\section*{How thick must an even deposit be to level a shallow V-groove?}

\subsection*{Question}

I have a brass substrate with a long, straight groove of V-shaped cross-section. It is shallow: the half-angle, measured between the groove axis and one wall, is 80$^\circ$, and the depth is 2 $\mu$m. I want to plate metal over it so that the deposit has the same thickness everywhere, measured along the local surface normal. I expected the groove to be gone once the deposit is a few times thicker than the groove is deep. Is that right? How does the remaining depth depend on the thickness, and how much metal do I need to bring it down to 0.2 $\mu$m?

\subsection*{Answer}

No. Let $d$ be the depth, $a$ the half-angle, $w=d\tan a$ the half-width at the top, and $h$ the normal thickness of the deposit. The remaining depth $\delta$ is
\begin{equation}
\delta(h)=
\begin{cases}
d-h\left(\dfrac{1}{\sin a}-1\right), & 0\le h\le h_c,\\
h-\sqrt{h^2-w^2}, & h\ge h_c,
\end{cases}
\qquad h_c=\frac{w}{\cos a}.
\label{main}
\end{equation}
For your groove, $h_c$ is 65.3 $\mu$m, and the target requires 322 $\mu$m of metal. The following problems build this result from the geometry.

\textbf{Conventions.} The coordinate $x$ runs across the groove and $y$ points out of the substrate. The flat surface lies at $y=0$, the groove axis at $x=0$, and $0<a<90^\circ$. The original profile is
\begin{equation}
s(x)=
\begin{cases}
-d+|x|\cot a, & |x|\le w,\\
0, & |x|\ge w.
\end{cases}
\label{profile}
\end{equation}
The groove is uniform along its length, and the flat surface extends without limit on both sides. ``Uniform normal thickness $h$'' means that each point of the new surface has shortest distance $h$ to the original surface. The depth $\delta$ is the height difference between the new flat surface and the lowest point of the new profile.

\subsection*{Problem 1: From a distance to a height}

Show that the new surface is a single-valued height $Y(x)$, and express it through $s(x)$.

\textbf{Solution.} A straight line from a point outside the metal to a point inside it crosses the surface. The shortest distance to the surface is therefore also the shortest distance to the solid $y\le s(x)$.

Take an outside point $p$ whose nearest solid point is $q$, and move both down by the same amount. Their separation is unchanged, but the shifted $q$ now lies inside the solid. If the shifted $p$ is still outside, its distance to the surface is shorter than before. Along each vertical line the distance thus increases with height, and it equals $h$ at one height. This height is $Y(x)$.

It is the highest point on the vertical line that can be reached from the solid with a step of length $h$. A step that starts at horizontal position $x+t$ has the horizontal part $|t|$ and gains at most the height $\sqrt{h^2-t^2}$. Hence
\begin{equation}
Y(x)=\max_{|t|\le h}\left[s(x+t)+\sqrt{h^2-t^2}\right].
\label{envelope}
\end{equation}
Each original surface point carries a circle of radius $h$, and the new surface is the upper envelope of these circles.

\subsection*{Problem 2: Where to measure the depth}

Find the level of the new flat surface, and show that the lowest point of the new profile lies on the groove axis.

\textbf{Solution.} Since $s\le 0$ and $\sqrt{h^2-t^2}\le h$, equation \eqref{envelope} gives $Y(x)\le h$ everywhere. For $|x|\ge w$ the choice $t=0$ reaches this bound. The flat surface has therefore risen to $y=h$, right up to the original edges of the groove.

The profile is symmetric, so take $x\ge0$. The function $s$ depends on $|x|$ and does not decrease as $|x|$ grows. Because $|x+|t||\ge|x+t|$, replacing $t$ by $|t|$ cannot lower the bracket in \eqref{envelope}. A maximum can thus be found among $t\ge0$.

Now let $0\le x_1<x_2$, and let $t\ge0$ be a maximising step for $x_1$. Then
\begin{equation}
Y(x_2)\ge s(x_2+t)+\sqrt{h^2-t^2}\ge s(x_1+t)+\sqrt{h^2-t^2}=Y(x_1).
\end{equation}
The new profile does not fall on the way from the axis to the edge. Its lowest level is $Y(0)$, and
\begin{equation}
\delta(h)=h-Y(0).
\label{depth}
\end{equation}

\subsection*{Problem 3: The rise of an inclined wall}

A straight wall $y=c+x\cot a$ is long enough for its ends to play no part. By how much does it rise vertically, and which wall point determines the new height at $x$?

\textbf{Solution.} Insert the wall into the bracket of \eqref{envelope}:
\begin{equation}
c+x\cot a+\left[t\cot a+\sqrt{h^2-t^2}\right].
\end{equation}
The square root is concave in $t$ and the other terms are linear, so a stationary point is the maximum. The derivative vanishes when
\begin{equation}
\cot a=\frac{t}{\sqrt{h^2-t^2}},
\qquad\text{so}\qquad t=h\cos a.
\label{foot}
\end{equation}
With this step $\sqrt{h^2-t^2}=h\sin a$, and the square bracket becomes
\begin{equation}
h\cos a\cot a+h\sin a=h\,\frac{\cos^2a+\sin^2a}{\sin a}=\frac{h}{\sin a}.
\label{rise}
\end{equation}
The wall keeps its slope and rises vertically by $h/\sin a$. The flat surface rises by $h$. The difference $h(1/\sin a-1)$ is positive, and it is the gain of the wall on the flat surface.

The height at $x$ is set by the wall point at $x+h\cos a$, which lies further up the wall. This horizontal offset decides how long the first stage lasts.

\subsection*{Problem 4: The first stage}

Find $\delta(h)$ while the walls determine the lowest point, and find the thickness at which this stage ends.

\textbf{Solution.} On the axis, $x=0$, the determining wall point lies at $t=h\cos a$. The real wall ends at $t=w$. The point exists as long as
\begin{equation}
h\cos a\le w,\qquad\text{that is}\qquad h\le h_c=\frac{w}{\cos a}.
\label{hc}
\end{equation}
Points on the flat surface, at $t>w$, offer the height $\sqrt{h^2-t^2}$ if they are within reach. This is smaller than the value at the edge $t=w$, and the edge belongs to the wall as well. The wall maximum therefore remains the overall maximum. By \eqref{rise},
\begin{equation}
Y(0)=-d+\frac{h}{\sin a},
\end{equation}
and \eqref{depth} gives
\begin{equation}
\delta=d-h\left(\frac{1}{\sin a}-1\right),\qquad 0\le h\le h_c.
\label{early}
\end{equation}
The depth falls linearly with the thickness. The coefficient $1/\sin a-1$ tends to zero as $a$ approaches $90^\circ$: a nearly flat wall rises at nearly the same rate as the flat surface.

\subsection*{Problem 5: The second stage and the join}

Find $\delta(h)$ for $h\ge h_c$. Show that both expressions agree in value and in slope at $h_c$, and find the fraction of the depth that is left there.

\textbf{Solution.} For $h>h_c$ the stationary point $t=h\cos a$ lies beyond the end of the wall. The bracket in \eqref{envelope} then increases along the whole wall, from $t=0$ to $t=w$, and decreases on the flat surface beyond it. The maximum sits at the edge, where $s=0$:
\begin{equation}
Y(0)=\sqrt{h^2-w^2},\qquad \delta=h-\sqrt{h^2-w^2}.
\label{late}
\end{equation}
The lowest point is now the intersection of two circles of radius $h$ around the two edges. The original depth $d$ has dropped out, and the width alone determines what remains.

At $h=h_c$ the square root is $w\tan a$, so \eqref{late} gives
\begin{equation}
\delta_c=\frac{w}{\cos a}-w\tan a=\frac{w(1-\sin a)}{\cos a}.
\end{equation}
Insert $w=d\tan a$ and use $\cos^2a=(1-\sin a)(1+\sin a)$:
\begin{equation}
\delta_c=d\,\frac{\sin a}{1+\sin a}.
\label{dc}
\end{equation}
The first-stage formula leads to the same value:
\begin{equation}
d-\frac{d\tan a}{\cos a}\,\frac{1-\sin a}{\sin a}
=d\left(1-\frac{1}{1+\sin a}\right)=\delta_c.
\end{equation}
For the slopes, differentiate \eqref{late}:
\begin{equation}
\frac{d\delta}{dh}=1-\frac{h}{\sqrt{h^2-w^2}}\;\longrightarrow\;1-\frac{1}{\sin a}\qquad(h\to h_c).
\end{equation}
This is the constant slope of \eqref{early}, so the curve $\delta(h)$ has no kink.

Since $\sin a<1$, the fraction in \eqref{dc} is below $1/2$. Every V-groove loses the first half of its depth within the first stage. Setting $\delta=d/2$ in \eqref{early} gives the thickness needed for it:
\begin{equation}
h_{1/2}=\frac{d\,\sin a}{2(1-\sin a)}.
\label{half}
\end{equation}

\textbf{A check with whole numbers.} Let $w=3$ and $d=4$ in some unit of length. Then $\sin a=3/5$, $\cos a=4/5$ and $h_c=3.75$. A thickness of 3 belongs to the first stage and leaves $4-3\cdot\frac23=2$. A thickness of 5 belongs to the second stage and leaves $5-\sqrt{5^2-3^2}=1$.

\subsection*{Problem 6: The shape of the remaining groove}

Describe the whole new profile. How does the half-angle at the bottom change?

\textbf{Solution.} Take $0\le x\le w$. By \eqref{foot}, the determining wall point lies at $x+h\cos a$. It exists if $x\le w-h\cos a$. There the profile is the raised wall,
\begin{equation}
Y(x)=-d+x\cot a+\frac{h}{\sin a}.
\end{equation}
For larger $x$ the edge takes over, by the argument of Problem 5, and the profile is a circular arc:
\begin{equation}
Y(x)=\sqrt{h^2-(w-x)^2}.
\label{arc}
\end{equation}
At $x=w$ the arc joins the flat surface horizontally. The straight part has the horizontal extent $w-h\cos a$ on each side, which shrinks to zero at $h=h_c$. Until then the bottom keeps the original half-angle $a$.

In the second stage the arcs meet on the axis. The slope of \eqref{arc} at $x=0$ is $w/\sqrt{h^2-w^2}$, and it equals the cotangent of the new half-angle $a'$. Therefore
\begin{equation}
\cos a'=\frac{w}{h},\qquad h\ge h_c.
\label{angle}
\end{equation}
At $h=h_c$ this gives $a'=a$, and with growing thickness $a'$ approaches $90^\circ$. The first stage makes the groove shallower and leaves its bottom angle alone. The second stage also opens the angle.

\subsection*{Problem 7: The late decay and the thickness for a target}

Show that $\delta$ approaches $w^2/(2h)$, bound the deviation, and solve for the thickness that leaves a prescribed depth.

\textbf{Solution.} Multiply and divide \eqref{late} by $h+\sqrt{h^2-w^2}$:
\begin{equation}
\delta=\frac{w^2}{h+\sqrt{h^2-w^2}}.
\end{equation}
For $h\to\infty$ the denominator approaches $2h$ in ratio, so $\delta$ approaches $w^2/(2h)$ in ratio. The depth is positive at every finite thickness: a uniform deposit does not close the groove completely.

For the inverse, write $h-\delta=\sqrt{h^2-w^2}$ and square. The terms $h^2$ cancel:
\begin{equation}
-2h\delta+\delta^2=-w^2,
\qquad\text{so}\qquad
h=\frac{w^2+\delta^2}{2\delta},\qquad 0<\delta\le\delta_c.
\label{inverse}
\end{equation}
The same equation yields the ratio of the depth to its late form:
\begin{equation}
\frac{\delta}{w^2/(2h)}=1+\frac{\delta^2}{w^2}.
\end{equation}
This ratio is largest at the start of the second stage, where $\delta=\delta_c$. There
\begin{equation}
1+\frac{\delta_c^2}{w^2}=1+\frac{(1-\sin a)^2}{\cos^2a}=1+\frac{1-\sin a}{1+\sin a}=\frac{2}{1+\sin a}.
\label{bound}
\end{equation}
The closer $a$ is to $90^\circ$, the closer this bound is to 1. For a shallow groove the inverse law $w^2/(2h)$ thus describes the second stage from its beginning.

In the whole-number example, $h=5$ gives $w^2/(2h)=9/10$ and $\delta=1$. Their ratio is $1+1/9$, as required.

\subsection*{Problem 8: The shallow groove in brass}

Apply the result to the groove with half-angle 80$^\circ$ and depth 2 $\mu$m. Find the remaining depth at several thicknesses and the thickness that leaves 0.2 $\mu$m. Compare it with a groove of equal depth and half-angle 30$^\circ$.

\textbf{Solution.} The brass enters through the shape of its surface alone, because the premises contain no other property of it. The half-width is
\begin{equation}
w=d\tan a=11.3\ \mu\mathrm{m}.
\end{equation}
In the first stage, each micrometre of deposit reduces the depth by
\begin{equation}
\frac{1}{\sin a}-1=0.0154
\end{equation}
micrometres. From \eqref{half}, half the depth is gone at $h_{1/2}=64.8\ \mu$m. The first stage ends at
\begin{equation}
h_c=\frac{w}{\cos a}=65.3\ \mu\mathrm{m},\qquad
\delta_c=0.992\ \mu\mathrm{m}.
\end{equation}
This thickness is 32.7 times the original depth. The remaining depths follow from \eqref{early} for the first two rows and from \eqref{late} for the last two:

\begin{center}
\begin{tabular}{ccc}
\hline
Thickness $h$ ($\mu$m) & Stage & Remaining depth $\delta$ ($\mu$m)\\
\hline
10 & first & 1.85\\
30 & first & 1.54\\
100 & second & 0.645\\
300 & second & 0.214\\
\hline
\end{tabular}
\end{center}

The first row answers the expectation in the question. A deposit 5 times as thick as the groove is deep still leaves 92.3\,\% of the depth.

The target of 0.2 $\mu$m is smaller than $\delta_c$, so it belongs to the second stage, and \eqref{inverse} applies:
\begin{equation}
h=\frac{w^2+\delta^2}{2\delta}=322\ \mu\mathrm{m}.
\end{equation}
By \eqref{angle}, the half-angle at the bottom has then opened to 87.98$^\circ$. The bound \eqref{bound} is 1.0077 for this groove, so the short form $h\approx w^2/(2\delta)$ gives the required thickness to better than one per cent.

The remaining depth $\delta$ is plotted against the deposit thickness $h$ for the groove with half-angle 80$^\circ$ and original depth 2 $\mu$m. It falls along a straight line up to $h_c$, continues without a kink, and then flattens out. The long tail meets the target of 0.2 $\mu$m only at a thickness of 322 $\mu$m.

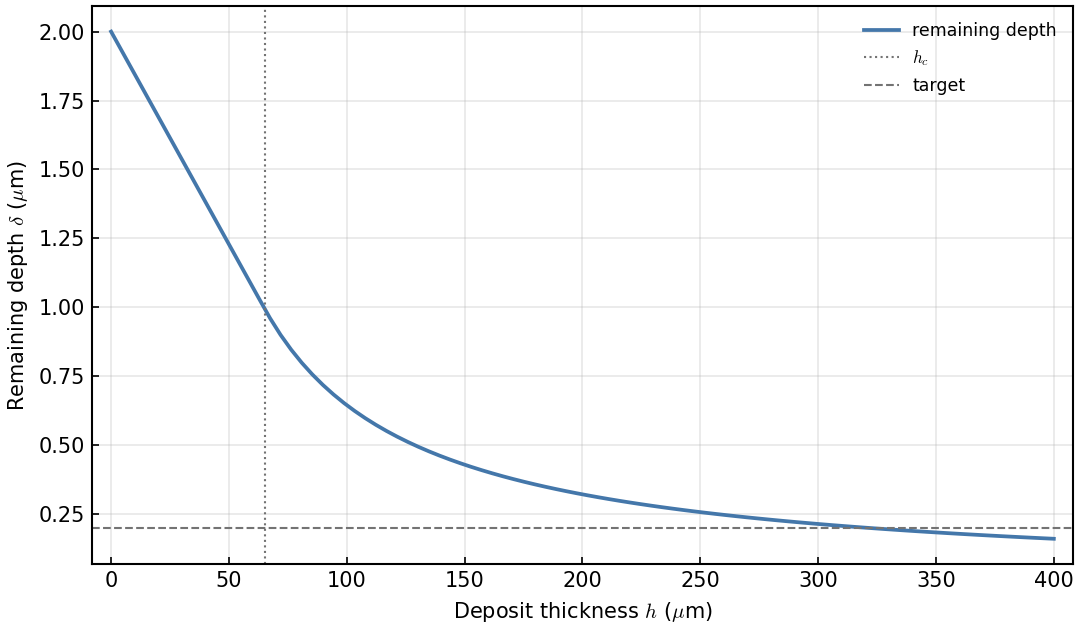

For the groove with half-angle 30$^\circ$, the half-width is 1.15 $\mu$m and the second stage begins at a remaining depth of 0.667 $\mu$m. The target again lies in the second stage, and \eqref{inverse} gives 3.43 $\mu$m. The shallow groove needs 93.7 times as much thickness, although both grooves are equally deep. The cause is the factor $w^2$: once the circles around the edges meet, the deposit has to bridge the width, and the shallow groove is the wider one.